# Finding the radius of a dipole disc from its voltage curve

The figure has three panels, one above the other. They describe a free-standing disc covered evenly with fixed dipoles, all perpendicular to its plane. The voltages come from the analytic potential of a continuous dipole layer, with 0.1 D per dipole and 7.8 × 10¹⁴ dipoles per cm².

**Panel (a)** shows the disc from the side, as a thin horizontal grey bar. A plus sign marks its upper face and a minus sign its lower face. Its radius is 200 nm. On the axis, 150 nm above the centre, sits the "upper point"; the "lower point" lies equally far below. Two grey lines, each 250 nm long, run from the upper point to the ends of the bar, like a tent. A dashed arc, centred on the upper point, joins the same two ends and sags below the disc. A vertical green line covers the 150 nm from the upper point to the disc. A red line continues it for 100 nm, down to the lowest part of the arc.

**Panel (b)** plots the voltage between the two points against their distance $z$ from this disc, from 0 to 600 nm. A dotted horizontal line at 0.294 V marks the infinite sheet. The purple disc curve starts there, falls steeply, then flattens into a long tail. A black dashed tangent leaves the same starting point and reaches zero at 200 nm. At $z = 150$ nm stands a vertical bar: green from the dotted line down to the curve, red from the curve down to the axis. The colours meet at about 0.118 V.

**Panel (c)** has the same axes and the same dotted line, but the disc's radius is not given, and there is no coloured bar. The purple curve starts at the same height and falls more gently. It comes down to the level where the colours meet in (b) only at about 225 nm. Its dashed tangent reaches the axis at 300 nm.

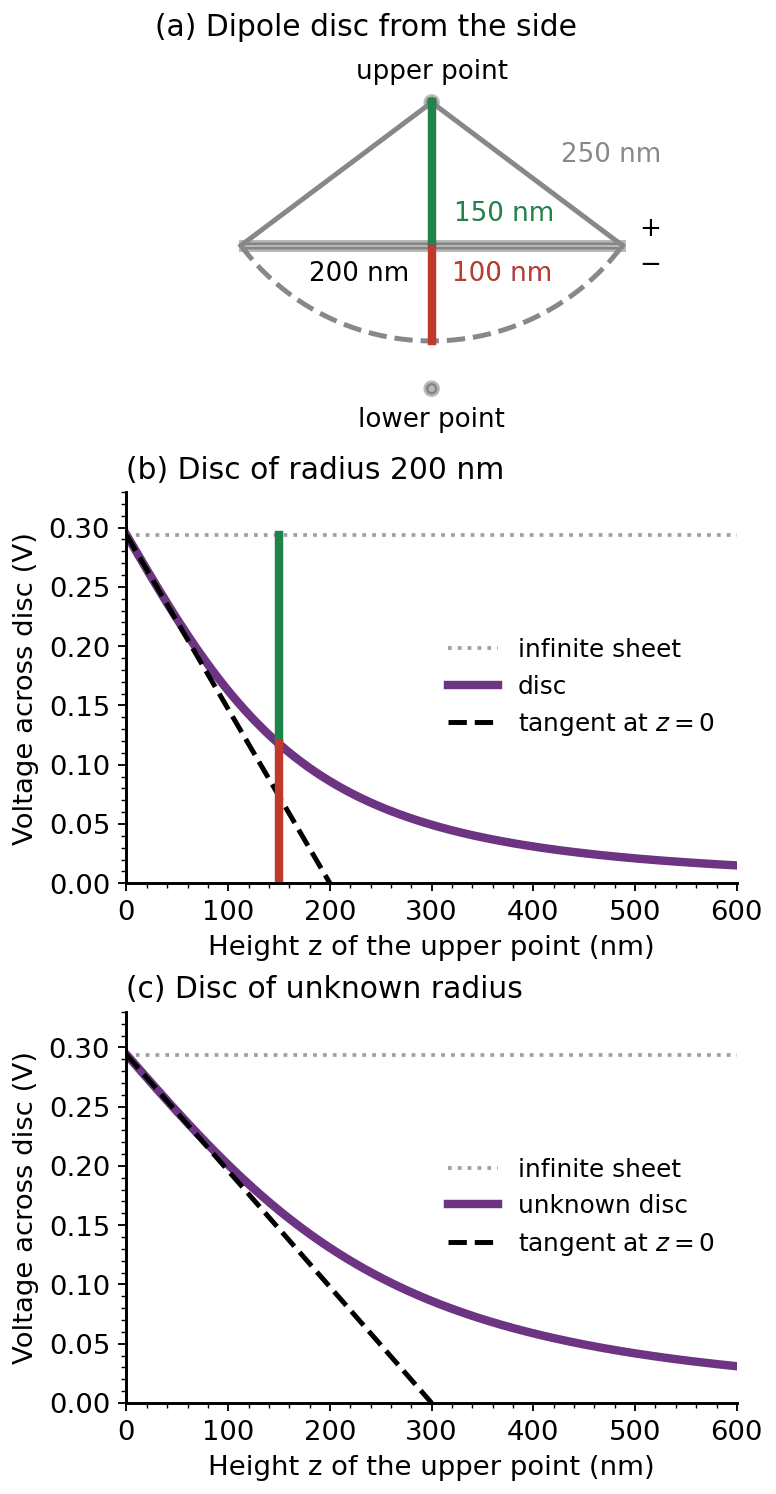

## What the shape means

The red and green lengths in (a) divide the 250 nm radius of the arc in the same proportion as the colours divide the bar in (b). Red takes $100/250 = 0.4$ of the whole, so the voltage is $0.4 \times 0.294 \approx 0.118$ V.

The reason is solid angle. The potential of a uniform dipole layer is proportional to the solid angle that the layer fills as seen from the observation point. The arc in (a) is the profile of a spherical cap spanning that angle, and a cap's area is proportional to its depth. The red fraction is therefore the share of a half-space filled by the disc.

This turns the drawing into a measuring tool for (c). Carry the top of the red bar across from (b) to the curve in (c). Both curves start from the same voltage, so equal heights mean equal solid angles, and the tent over the unknown disc must have the same shape as the one in (a). But the curve in (c) reaches this height at 225 nm instead of 150 nm. The whole tent is 1.5 times larger, and so is its base: **the hidden radius is $1.5 \times 200 = 300$ nm.**

The dashed line tests this result with a different part of the curve. For radius $R$, the geometry of the tent gives

$$V(z)=V_0\left(1-\frac{z}{\sqrt{z^2+R^2}}\right),$$

where $V_0$ is the infinite-sheet voltage. Close to the disc this becomes $V \approx V_0(1-z/R)$, so the tangent reaches zero at $z=R$. Its foot stands at 200 nm for the known disc in (b) and at 300 nm in (c). The initial slope and the later bend agree on one radius.

The tangent is easy to draw well because the expansion has no $z^2$ term. At $z=R/4$, the curve lies only about 2 mV above it.

The tail alone would be a poorer source. For $z\gg R$, the voltage approaches $V_0R^2/(2z^2)$, which contains only the product $V_0R^2$. A small disc with a strong dipole layer and a large disc with a weak one can then look alike. Near the disc the two quantities separate: the starting height gives $V_0$, and the distance over which the tangent uses it up gives $R$.